# Threshold-constrained conductance of a normally-off vertical JFET

## Result

An n-type channel of uniform donor density $N$, half-width $a$ and length $L$ lies between two p⁺ gates that are tied together. Let $V_{bi}$ be the built-in potential of each gate junction, $V_G$ the gate-to-source voltage, $V_T$ the threshold voltage, $\mu$ the electron mobility and $\varepsilon_s$ the permittivity. The threshold condition is

$$V_{bi}-V_T=\frac{qNa^2}{2\varepsilon_s}, \tag{1}$$

and for $V_T\le V_G<V_{bi}$ the conductance at vanishing drain voltage, per unit gate depth, is

$$G=\frac{2aq\mu N}{L}\left[1-\sqrt{\frac{V_{bi}-V_G}{V_{bi}-V_T}}\,\right]. \tag{2}$$

If $V_T$ is prescribed, $a$ and $N$ are no longer independent. Eliminating $a$ gives

$$G=\frac{2\mu}{L}\sqrt{2\varepsilon_s qN}\left[\sqrt{V_{bi}-V_T}-\sqrt{V_{bi}-V_G}\,\right]. \tag{3}$$

At fixed $V_T$, $V_G$, $\mu$, $L$ and $V_{bi}$, the conductance therefore grows as $\sqrt N$ while $a$ shrinks as $1/\sqrt N$.

The built-in potential itself depends on doping. When it follows $V_{bi}=\text{const}+(k_BT/q)\ln N$, the local exponent at fixed $V_T$, $V_G$, $\mu$, $L$ and $T$ is

$$\frac{d\ln G}{d\ln N}=\frac12\left[1-\frac{k_BT/q}{\sqrt{(V_{bi}-V_T)(V_{bi}-V_G)}}\right]. \tag{4}$$

## Premises and conventions

- The coordinate $x$ runs across the channel, from $-a$ to $a$, and $y$ runs along it, from the source end at $y=0$ to the drain end at $y=L$. The gate depth is measured along the third direction. Here $q>0$ is the elementary charge.
- The source is the zero of voltage. A positive $V_G$ forward-biases the gate junctions. Normally off means $V_T>0$.
- The donors are fully ionized. Each depletion layer has charge density $qN$ and a sharp edge, and the region between the two edges is neutral with electron density $N$.
- The gates are doped so heavily that the whole junction potential drops in the channel.
- The potential varies slowly enough along $y$ for the depletion width at each $y$ to follow from Poisson's equation in $x$ alone.
- The mobility is constant, the gate current is zero, and carriers injected by the gates are left out. Source, drain and drift-region resistances are not part of $G$.

For the doping dependence of $V_{bi}$ there are two further premises. The Fermi level in the gate lies at the valence-band edge, and the channel is nondegenerate, with effective conduction-band density of states $N_c$. Both sides have the same band gap $E_g$.

## Proof

### Depletion width

Let the channel potential at position $y$ be $V$. The reverse bias of the junction there is $V-V_G$, so the potential drop across each depletion layer is $V_{bi}-V_G+V$.

Let $s$ be the distance from the depletion edge towards the gate. The field vanishes at $s=0$, because the region beyond that edge is neutral. Gauss's law gives the field magnitude $qNs/\varepsilon_s$. Integrating it over a layer of width $w$ gives

$$V_{bi}-V_G+V=\int_0^w\frac{qNs}{\varepsilon_s}\,ds=\frac{qNw^2}{2\varepsilon_s},$$

and hence

$$w(V)=\sqrt{\frac{2\varepsilon_s(V_{bi}-V_G+V)}{qN}}. \tag{5}$$

The two gates are at the same voltage, so both layers have this width. The neutral channel has width $2(a-w)$.

### Threshold

At zero drain voltage $V=0$ along the whole channel. The neutral region disappears when the two depletion edges meet at $x=0$, that is, when $w(0)=a$. The gate voltage at which this happens is $V_T$. Setting $w=a$, $V=0$ and $V_G=V_T$ in (5) and squaring gives (1).

### Low-bias conductance

The electron density in the neutral channel is uniform, so the current there is drift current. Per unit gate depth, the current from drain to source is

$$I=2q\mu N\,[a-w(V)]\,\frac{dV}{dy}.$$

With zero gate current, $I$ is independent of $y$. Integration from source to drain gives

$$I=\frac{2q\mu N}{L}\int_0^{V_D}[a-w(V)]\,dV,\qquad 0\le V_D<V_G-V_T.$$

The upper limit on $V_D$ keeps $w<a$ along the whole channel. Differentiating with respect to $V_D$ and then setting $V_D=0$ gives

$$G=\left.\frac{dI}{dV_D}\right|_{V_D=0}=\frac{2q\mu N}{L}\,[a-w(0)]. \tag{6}$$

Dividing (5) at $V=0$ by $a$ from (1) gives

$$\frac{w(0)}{a}=\sqrt{\frac{V_{bi}-V_G}{V_{bi}-V_T}}.$$

Inserting this ratio into (6) proves (2). At $V_G=V_T$ the bracket is zero, as the definition of threshold requires.

### Elimination of the half-width

Solving (1) for the positive half-width gives

$$a=\sqrt{\frac{2\varepsilon_s(V_{bi}-V_T)}{qN}}. \tag{7}$$

The prefactor of (2) then contains

$$qNa=\sqrt{2\varepsilon_s qN\,(V_{bi}-V_T)}.$$

Multiplying by the bracket of (2) yields (3). With $V_{bi}$ held fixed, $N$ enters (3) through the factor $\sqrt N$ and enters (7) through the factor $1/\sqrt N$. This proves the two scaling statements.

### Correction from the built-in potential

In the nondegenerate channel the conduction-band edge lies $k_BT\ln(N_c/N)$ above the Fermi level. In the gate it lies $E_g$ above the Fermi level. The difference between these energies is the equilibrium band bending $qV_{bi}$, so

$$V_{bi}=\frac{E_g}{q}-\frac{k_BT}{q}\ln\frac{N_c}{N},\qquad \frac{dV_{bi}}{d\ln N}=\frac{k_BT}{q}. \tag{8}$$

Write $U=V_{bi}-V_T$ and $H=V_{bi}-V_G$. At fixed $V_T$ and $V_G$, both have the derivative $k_BT/q$ with respect to $\ln N$. Taking the logarithmic derivative of (3) gives

$$\frac{d\ln G}{d\ln N}=\frac12+\frac{k_BT}{q}\,\frac{\dfrac{1}{2\sqrt U}-\dfrac{1}{2\sqrt H}}{\sqrt U-\sqrt H}.$$

The numerator of the last fraction equals $-(\sqrt U-\sqrt H)/(2\sqrt{UH})$. The difference of roots cancels, which leaves (4). $\square$

## Consequences for the gate-voltage window

### Conductance in terms of the window

Since $U-H=V_G-V_T$,

$$\sqrt U-\sqrt H=\frac{V_G-V_T}{\sqrt U+\sqrt H}.$$

With $w$ now denoting $w(0)$, equations (5) and (7) give $\sqrt U+\sqrt H=(a+w)\sqrt{qN/(2\varepsilon_s)}$. Equation (3) becomes

$$G=\frac{4\varepsilon_s\mu}{L}\,\frac{V_G-V_T}{a+w}. \tag{9}$$

The conductance is thus proportional to the voltage window divided by the mean of the depletion widths at threshold and in the on-state. Higher doping at fixed $V_T$ and $V_{bi}$ raises $G$ by reducing both widths.

The window is bounded by the band gap. A normally-off device operated below the built-in potential satisfies $0<V_T<V_G<V_{bi}$. For $N<N_c$, equation (8) gives $V_{bi}<E_g/q$. Therefore

$$V_G-V_T<V_{bi}<\frac{E_g}{q}.$$

### Permitted half-widths

Let $V_G$ now be the prescribed on-state voltage. The device must be closed at zero gate voltage and open at $V_G$, which means $0<V_T<V_G$. By (1), this is equivalent to

$$\sqrt{\frac{2\varepsilon_s(V_{bi}-V_G)}{qN}}<a<a_0,\qquad a_0=\sqrt{\frac{2\varepsilon_sV_{bi}}{qN}}. \tag{10}$$

The lower limit is the on-state depletion width $w$. At fixed $V_{bi}$ and $V_G$, both limits and their separation shrink as $1/\sqrt N$.

A change $\delta$ of the half-width at fixed $N$ and $V_{bi}$ shifts the threshold by

$$\Delta V_T=-(V_{bi}-V_T)\left[\left(1+\frac{\delta}{a}\right)^2-1\right], \tag{11}$$

which follows from subtracting (1) at $a$ from (1) at $a+\delta$. A wider channel has a lower threshold. At fixed $V_{bi}$ and $V_T$, the same positive $\delta$ causes a larger shift in a more heavily doped channel, because $a$ is smaller.

### Doping-dependent mobility

If $\mu\propto N^{-\gamma}$ over the doping interval considered, the exponent in (4) is reduced by $\gamma$. The conductance then increases with doping where the right-hand side of (4) exceeds $\gamma$.

## Numerical illustration: a silicon channel

Two model channels are designed for the same threshold, $V_T=$ 0.2 V, and the same on-state gate voltage, $V_G=$ 0.6 V. Their length is 1000 nm and the temperature is 300 K. The donor densities are 10¹⁶ cm⁻³ for channel A and 4 × 10¹⁶ cm⁻³ for channel B.

The compiled values for silicon are a band gap of 1.12 eV (Wing 2021) and a static dielectric constant $\varepsilon_r=$ 11.7 (Ioffe Institute), with $\varepsilon_s=\varepsilon_r\varepsilon_0$. The assumed model parameters are $N_c=$ 3 × 10¹⁹ cm⁻³ and a common mobility $\mu=$ 1000 cm²/(V s). The results below belong to this model.

For channel A, equation (8) with $k_BT/q=$ 25.9 mV gives $V_{bi}=$ 0.913 V. The potential differences are then

- $V_{bi}-V_T=$ 0.713 V,
- $V_{bi}-V_G=$ 0.313 V.

Equation (7) gives $a=$ 304 nm. The bracket in (2) is 0.337, and the conductance is $G=$ 32.8 S/m. The same steps give the values for channel B.

| Quantity | Channel A | Channel B |
|---|---:|---:|
| Built-in potential $V_{bi}$ (V) | 0.913 | 0.949 |
| On-state depletion width $w$ (nm) | 201 | 106 |
| Design half-width $a$ (nm) | 304 | 156 |
| Normally-off limit $a_0$ (nm) | 344 | 175 |
| Conductance per gate depth $G$ (S/m) | 32.8 | 63.3 |
| Local exponent from (4) | 0.473 | 0.475 |
| $\Delta V_T$ for $\delta=$ 10 nm (mV) | −47.7 | −99.4 |

The conductance ratio is $G_B/G_A=$ 1.93. With $V_{bi}$ held fixed, the square-root law would give 2. The ratio is smaller because the larger built-in potential of channel B increases $\sqrt U+\sqrt H$, and thereby reduces $\sqrt U-\sqrt H$ at the same $V_G-V_T$. The mean exponent, $\ln(G_B/G_A)/\ln(N_B/N_A)=$ 0.474, lies between the two local exponents.

The conductance rises with doping at fixed threshold, but above the donor density of channel A it falls progressively below the square-root law. Plotted are $G$ from (3) with $V_{bi}$ from (8), and the same conductance with $V_{bi}$ held at its channel A value. Both curves are for $V_T=$ 0.2 V, $V_G=$ 0.6 V, $L=$ 1000 nm, $T=$ 300 K and $\mu=$ 1000 cm²/(V s), with the material parameters given above.

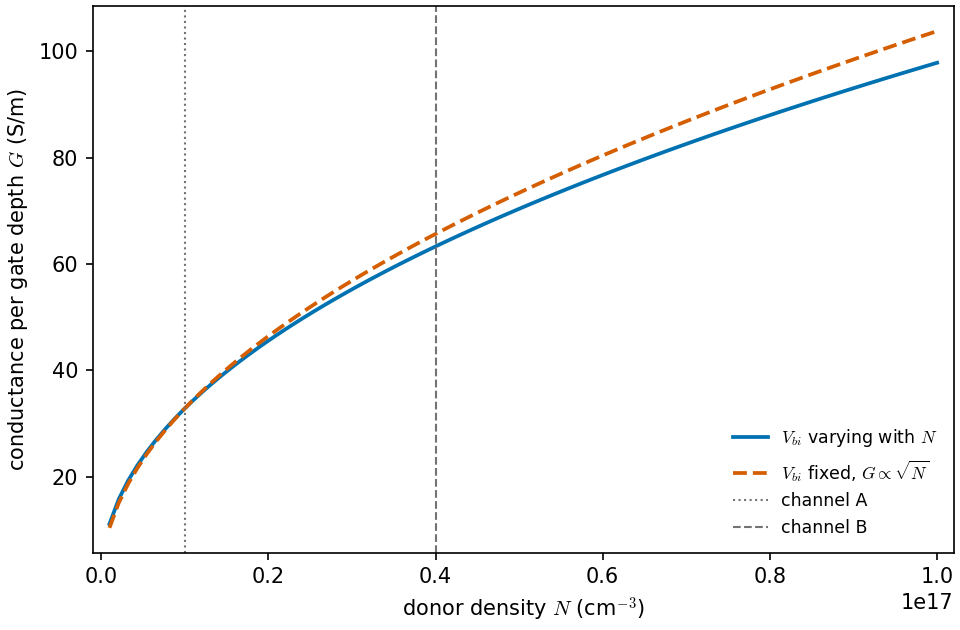

The gate-voltage window is 0.400 V in both channels. The corresponding interval of permitted half-widths, $a_0-w$, falls from 142 nm in channel A to 68.9 nm in channel B. Channel B thus conducts more at the same threshold and gate voltage, but its half-width must be held within a narrower interval.